# Logarithmic saturation of the surface photovoltage

Light that is absorbed behind a thin platinum film on n-type silicon charges the film positively. The charging stops when the net flow of electrons over the lowered barrier into the metal equals the flow of photogenerated holes into it. This balance fixes the open-circuit photovoltage, which is linear in the photon flux at weak light, logarithmic at strong light, and bounded by the built-in voltage once the loss of collection near flat bands is included.

## Premises and conventions

The problem is one-dimensional. The elementary charge is $q>0$, $k$ is Boltzmann's constant and $h$ is Planck's constant. The voltage $V$ is the potential of the platinum minus that of an ohmic back contact on the silicon, so $V>0$ is forward bias. The dark sample at open circuit has $V=0$.

1. **Silicon.** The donors have uniform density $N_D$ and are fully ionised. The electrons are non-degenerate, and their density in the neutral region stays $N_D$ under illumination. The conduction band is modelled by one isotropic parabolic band of mass $m$.
2. **Barrier.** The conduction-band edge at the interface lies an energy $E_B$ above the Fermi level of the metal. Neither voltage nor light changes $E_B$.
3. **Transport.** The electron quasi-Fermi level $E_{Fn}$ is flat from the back contact to the interface. Electrons that reach the interface from the silicon enter the metal, and they have the Maxwellian velocity distribution that belongs to $E_{Fn}$ and the temperature $T$.
4. **Light.** A photon flux $\Phi$ (photons per area and time) falls on the film. Per incident photon, $\eta$ electron–hole pairs are separated by the barrier field: the hole enters the metal and the electron enters the neutral silicon. Optical losses and the recombination of pairs before separation are contained in $\eta$. At first $\eta$ is independent of $V$.
5. **Superposition.** Light acts on the electron emission through $V$ alone. Photoemission from the metal and further recombination currents are set to zero.
6. **Steady state.** The circuit is open and all quantities are constant in time.

## Step 1: band bending and electron density at the interface

For non-degenerate electrons, integrating the Boltzmann factor over the parabolic band, with two spin states, gives

$$
n=N_c\,e^{-(E_C-E_{Fn})/kT},\qquad N_c=2\left(\frac{2\pi m kT}{h^2}\right)^{3/2}. \tag{1}
$$

Here $E_C$ is the local conduction-band edge. In the neutral region $n=N_D$, hence

$$
E_C^{\text{bulk}}=E_{Fn}+kT\ln\frac{N_c}{N_D}.
$$

At the interface $E_C^{\text{int}}=E_{Fm}+E_B$, where $E_{Fm}$ is the Fermi level of the metal. A positive potential lowers the energy of electrons, so the voltage convention means $E_{Fn}-E_{Fm}=qV$. Subtraction gives the band bending:

$$
E_C^{\text{int}}-E_C^{\text{bulk}}=q(V_{bi}-V),\qquad
qV_{bi}=E_B-kT\ln\frac{N_c}{N_D}. \tag{2}
$$

The bands are flat at $V=V_{bi}$. A barrier for electrons in the silicon exists for $V<V_{bi}$, and $V_{bi}>0$ is assumed from here on.

Because $E_{Fn}$ is flat, the density that enters the emission rate at the interface is

$$
n_s(V)=N_D\,e^{-q(V_{bi}-V)/kT}=N_c\,e^{-(E_B-qV)/kT}. \tag{3}
$$

Each increase of $V$ by $kT/q$ multiplies this density by $e$.

## Step 2: the current law of the barrier

Let $v$ be the velocity component toward the metal. The number of electrons that strike the interface per area and time is $n_sv_R$, where $v_R$ is the integral of $v$, weighted with the normalised distribution of all electrons, over the velocities directed toward the metal:

$$
v_R=\int_0^\infty v\,\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/2kT}\,dv=\sqrt{\frac{kT}{2\pi m}}. \tag{4}
$$

The integral follows from $\int_0^\infty v\,e^{-mv^2/2kT}dv=kT/m$.

Electrons passing from silicon to metal carry a conventional current from metal to silicon, of density $q v_R n_s(V)$. The opposite emission, from metal to silicon, depends on $E_B$ and $T$, which are fixed. Its value therefore follows from the dark equilibrium at $V=0$, where the two streams cancel: it is $q v_R n_s(0)$. The net current density from metal to silicon is

$$
J(V)=q v_R\,[n_s(V)-n_s(0)]=J_0\left(e^{qV/kT}-1\right), \tag{5}
$$

with

$$
J_0=q v_R N_c\,e^{-E_B/kT}=\frac{4\pi q m (kT)^2}{h^3}\,e^{-E_B/kT}. \tag{6}
$$

The second form of $J_0$ results from inserting (1) and (4):

$$
v_RN_c=\left(\frac{kT}{2\pi m}\right)^{1/2}\frac{2(2\pi mkT)^{3/2}}{h^3}=\frac{4\pi m(kT)^2}{h^3}.
$$

## Step 3: charge balance at open circuit

Holes that enter the metal add positive charge to it at the rate $q\eta\Phi$ per area. Electrons that enter the metal in excess of those leaving it remove positive charge at the rate $J(V)$. No charge leaves through the open external circuit. The charge of the metal is constant in the steady state, so

$$
J_0\left(e^{qV/kT}-1\right)=q\eta\Phi. \tag{7}
$$

The left side increases strictly with $V$, and the equation has one solution:

$$
\boxed{\,V=\frac{kT}{q}\ln(1+u),\qquad u=\frac{q\eta\Phi}{J_0}=\frac{\Phi}{\Phi_0},\qquad \Phi_0=\frac{J_0}{q\eta}\,} \tag{8}
$$

The result is positive: the platinum becomes positive with respect to the silicon, and by (2) the band bending decreases by $qV$. With constant $\eta$, equation (8) applies as long as $V<V_{bi}$.

## Step 4: weak and strong light

**Weak light.** Write $\ln(1+u)=\int_0^u dt/(1+t)$. For $t\ge 0$ the integrand satisfies $1-t\le 1/(1+t)\le 1$. Integration gives

$$
u-\frac{u^2}{2}\le\ln(1+u)\le u. \tag{9}
$$

For $u\ll1$ the photovoltage is therefore

$$
V\simeq\frac{kT}{q}\,u=\frac{kT}{J_0}\,\eta\Phi, \tag{10}
$$

and the linear form overestimates $V$ by at most $(kT/q)\,u^2/2$. The slope has a circuit meaning. From (5), the differential resistance of unit area at zero bias is $R_0=(dJ/dV)^{-1}_{V=0}=kT/(qJ_0)$. Thus (10) states that $V\simeq q\eta\Phi R_0$, the photocurrent density times this resistance.

**Strong light.** For $u>0$,

$$
\ln(1+u)=\ln u+\ln\left(1+\frac1u\right),\qquad 0<\ln\left(1+\frac1u\right)<\frac1u. \tag{11}
$$

For $u\gg1$ this gives

$$
V\simeq\frac{kT}{q}\ln\frac{\Phi}{\Phi_0}, \tag{12}
$$

with an error smaller than $(kT/q)/u$. Each factor of ten in flux adds $(kT/q)\ln 10$. The straight line of $V$ against $\ln\Phi$, extended down to $V=0$, meets the axis at $\Phi=\Phi_0$. At that flux the photovoltage itself is $(kT/q)\ln2$.

**The transition.** Differentiating (8) with respect to $\ln\Phi$ and replacing $1+u$ by $e^{qV/kT}$ gives

$$
\frac{dV}{d\ln\Phi}=\frac{kT}{q}\,\frac{u}{1+u}=\frac{kT}{q}\left(1-e^{-qV/kT}\right). \tag{13}
$$

The last expression contains neither $\eta$ nor $J_0$. A measured slope can thus be compared with the measured voltage at the same point without knowledge of the barrier height or of the collected fraction.

**What the barrier height does.** Insert (6) into (12), and then use (2):

$$
qV\simeq E_B-kT\ln\frac{v_RN_c}{\eta\Phi},\qquad
q(V_{bi}-V)\simeq kT\ln\frac{v_RN_D}{\eta\Phi}. \tag{14}
$$

At a fixed strong flux, a barrier higher by $\delta E$ raises the photovoltage by $\delta E/q$. The band bending that remains under light does not depend on $E_B$. It is set by the ratio of the electron flux $v_RN_D$, which the neutral silicon would send into the metal without a barrier, to the flux of collected holes.

## Step 5: the approach to flat bands

With constant $\eta$, equation (8) reaches $V=V_{bi}$ at a flux $\Phi_{fb}$ given by

$$
\eta\Phi_{fb}=\frac{J_0}{q}\left(e^{qV_{bi}/kT}-1\right)=v_RN_D\left(1-e^{-qV_{bi}/kT}\right). \tag{15}
$$

Beyond this flux (8) would yield $V>V_{bi}$, which reverses the band bending. The barrier field that separates the pairs in premise 4 would then have the wrong sign. A constant $\eta$ is thus inconsistent with premise 4 at such fluxes and has to be replaced.

Let the collected fraction be $\eta(V)=\eta_0\,s(V)$. The weight $s$ is continuous and non-increasing, with $s(0)=1$, $s(V)>0$ for $V<V_{bi}$, and $s(V_{bi})=0$. The last condition expresses that separation ends when the barrier field vanishes. The current law (5) is retained up to $V_{bi}$. The balance becomes $F(V)=0$ with

$$
F(V)=J_0\left(e^{qV/kT}-1\right)-q\eta_0\Phi\,s(V). \tag{16}
$$

Three consequences follow.

- **The photovoltage stays below $V_{bi}$.** $F$ increases strictly, $F(0)=-q\eta_0\Phi<0$, and $F(V_{bi})=J_0(e^{qV_{bi}/kT}-1)>0$. By the intermediate value theorem there is one root, and it lies between $0$ and $V_{bi}$.
- **It tends to $V_{bi}$ as $\Phi\to\infty$.** Choose any $V_1$ with $0<V_1<V_{bi}$. Since $s(V_1)>0$, a sufficiently large $\Phi$ makes $F(V_1)<0$, and the root then lies above $V_1$.
- **It is close to the logarithmic law while $s$ is close to one.** Let $V_{\log}$ be the value of (8) with $\eta=\eta_0$ and $u=q\eta_0\Phi/J_0$. The root obeys $V=(kT/q)\ln[1+u\,s(V)]$. Because $0<s\le1$, one has $s(1+u)\le1+us\le1+u$, and therefore

$$
V_{\log}+\frac{kT}{q}\ln s(V)\;\le\;V\;\le\;V_{\log}. \tag{17}
$$

A definite model is the linear weight $s(V)=1-V/V_{bi}$. Equation (16) then reads

$$
e^{qV/kT}-1=u\left(1-\frac{V}{V_{bi}}\right). \tag{18}
$$

Solving for the distance to flat bands and using $V<V_{bi}$ gives

$$
V_{bi}-V=\frac{V_{bi}}{u}\left(e^{qV/kT}-1\right)<\frac{V_{bi}}{u}\left(e^{qV_{bi}/kT}-1\right). \tag{19}
$$

In this model the distance to flat bands is bounded by a quantity that falls as $1/\Phi$. The word saturation thus covers two stages: the logarithm first reduces the gain per added photon, and the loss of collection then holds the photovoltage below $V_{bi}$.

## Numerical illustration: thin platinum on n-type silicon

The sample is at 300 K and has $N_D=$ 10¹⁶ cm$^{-3}$. Light of wavelength $\lambda=$ 633 nm falls on the platinum. The photon energy $hc/\lambda$ is 1.96 eV. It exceeds the silicon band gap of 1.12 eV (compiled value, Wing 2021), so that band-to-band absorption can create pairs.

The model parameters are an assumed barrier $E_B=$ 0.85 eV, an assumed mass ratio $m/m_e=$ 1.0, where $m_e$ is the free-electron mass, and an assumed collected fraction $\eta_0=$ 0.3. The linear weight of (18) is also an assumption. The voltages below are therefore results of the model.

**Barrier quantities.** Equations (1), (4), (6) and (2) give in turn:

- $N_c=$ 2.51 × 10¹⁹ cm$^{-3}$, so that $N_D/N_c=$ 3.98 × 10⁻⁴, in keeping with the non-degenerate premise;
- $v_R=$ 2.69 × 10⁶ cm/s;
- $J_0=$ 5.68 × 10⁻⁸ A/cm$^2$;
- $V_{bi}=$ 0.648 V, with $kT/q=$ 25.9 mV.

**From irradiance to $u$.** An irradiance $P$ supplies the photon flux $\Phi=P\lambda/(hc)$, so

$$
u=\frac{q\eta_0\lambda}{hc\,J_0}\,P .
$$

The transition value $u=1$ lies at $P=$ 0.00371 W/m$^2$.

**Photovoltages.** The third column is the logarithmic law (8) with $\eta=\eta_0$. The fourth is the root of (18).

| $P$ (W/m$^2$) | $u$ | $V$ from (8) (mV) | $V$ from (18) (mV) |
|---|---|---|---|
| 10⁻⁵ | 0.00269 | 0.0696 | 0.0696 |
| 10⁻³ | 0.269 | 6.17 | 6.12 |
| 0.1 | 26.9 | 86.1 | 82.7 |
| 10 | 2690 | 204 | 195 |
| 1000 | 2.69 × 10⁵ | 323 | 307 |

In the first row $u\ll1$, and the linear form (10) gives 0.0697 mV. Between the last two rows the flux grows by two decades, and the logarithmic law rises by 59.5 mV per decade. The strong-light value $(kT/q)\ln10$ is 59.5 mV.

At the highest irradiance the weakening collection lowers the photovoltage by 16.6 mV relative to the logarithmic law. The remaining band bending in the model with the linear weight is 0.341 eV. With constant $\eta$, equation (15) places the formal crossing of $V_{bi}$ at an irradiance of 2.81 × 10⁸ W/m$^2$, above every irradiance in the table.

The plot below shows both photovoltages against irradiance, continued beyond this crossing, for $T=$ 300 K, $N_D=$ 10¹⁶ cm$^{-3}$, $\lambda=$ 633 nm, $E_B=$ 0.85 eV, $m/m_e=$ 1.0 and $\eta_0=$ 0.3. Well above $u=1$ the law (8) with constant $\eta$ is a straight line that formally passes through $V_{bi}$. The root of (18) falls increasingly below this line and levels off at $V_{bi}$ without crossing it.

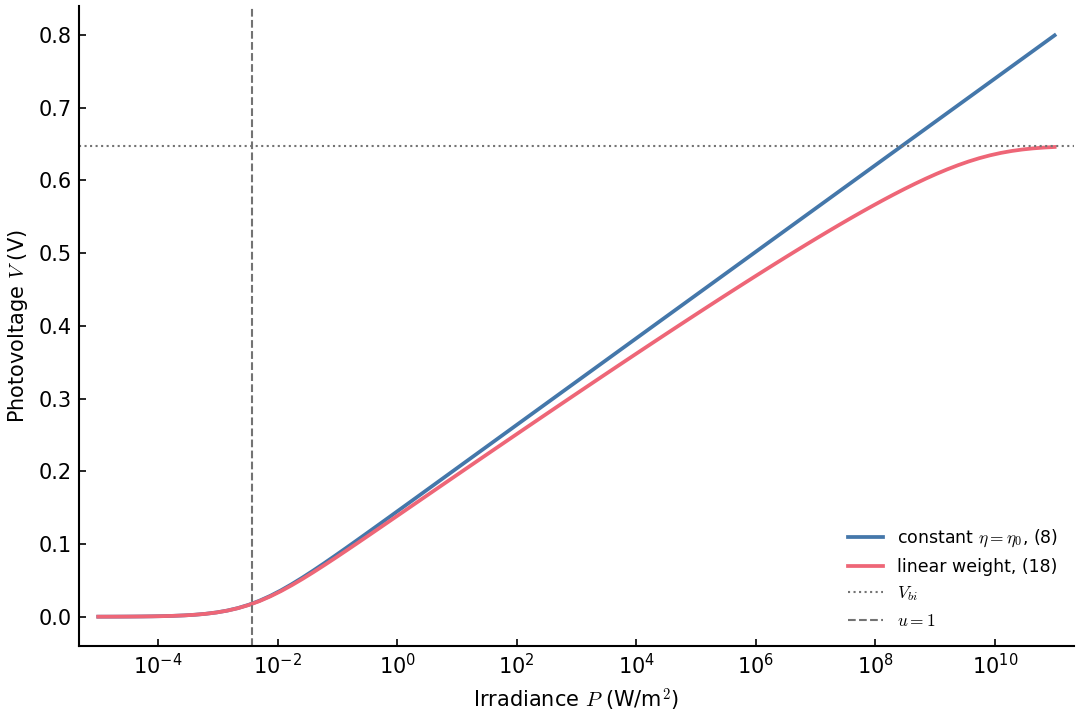

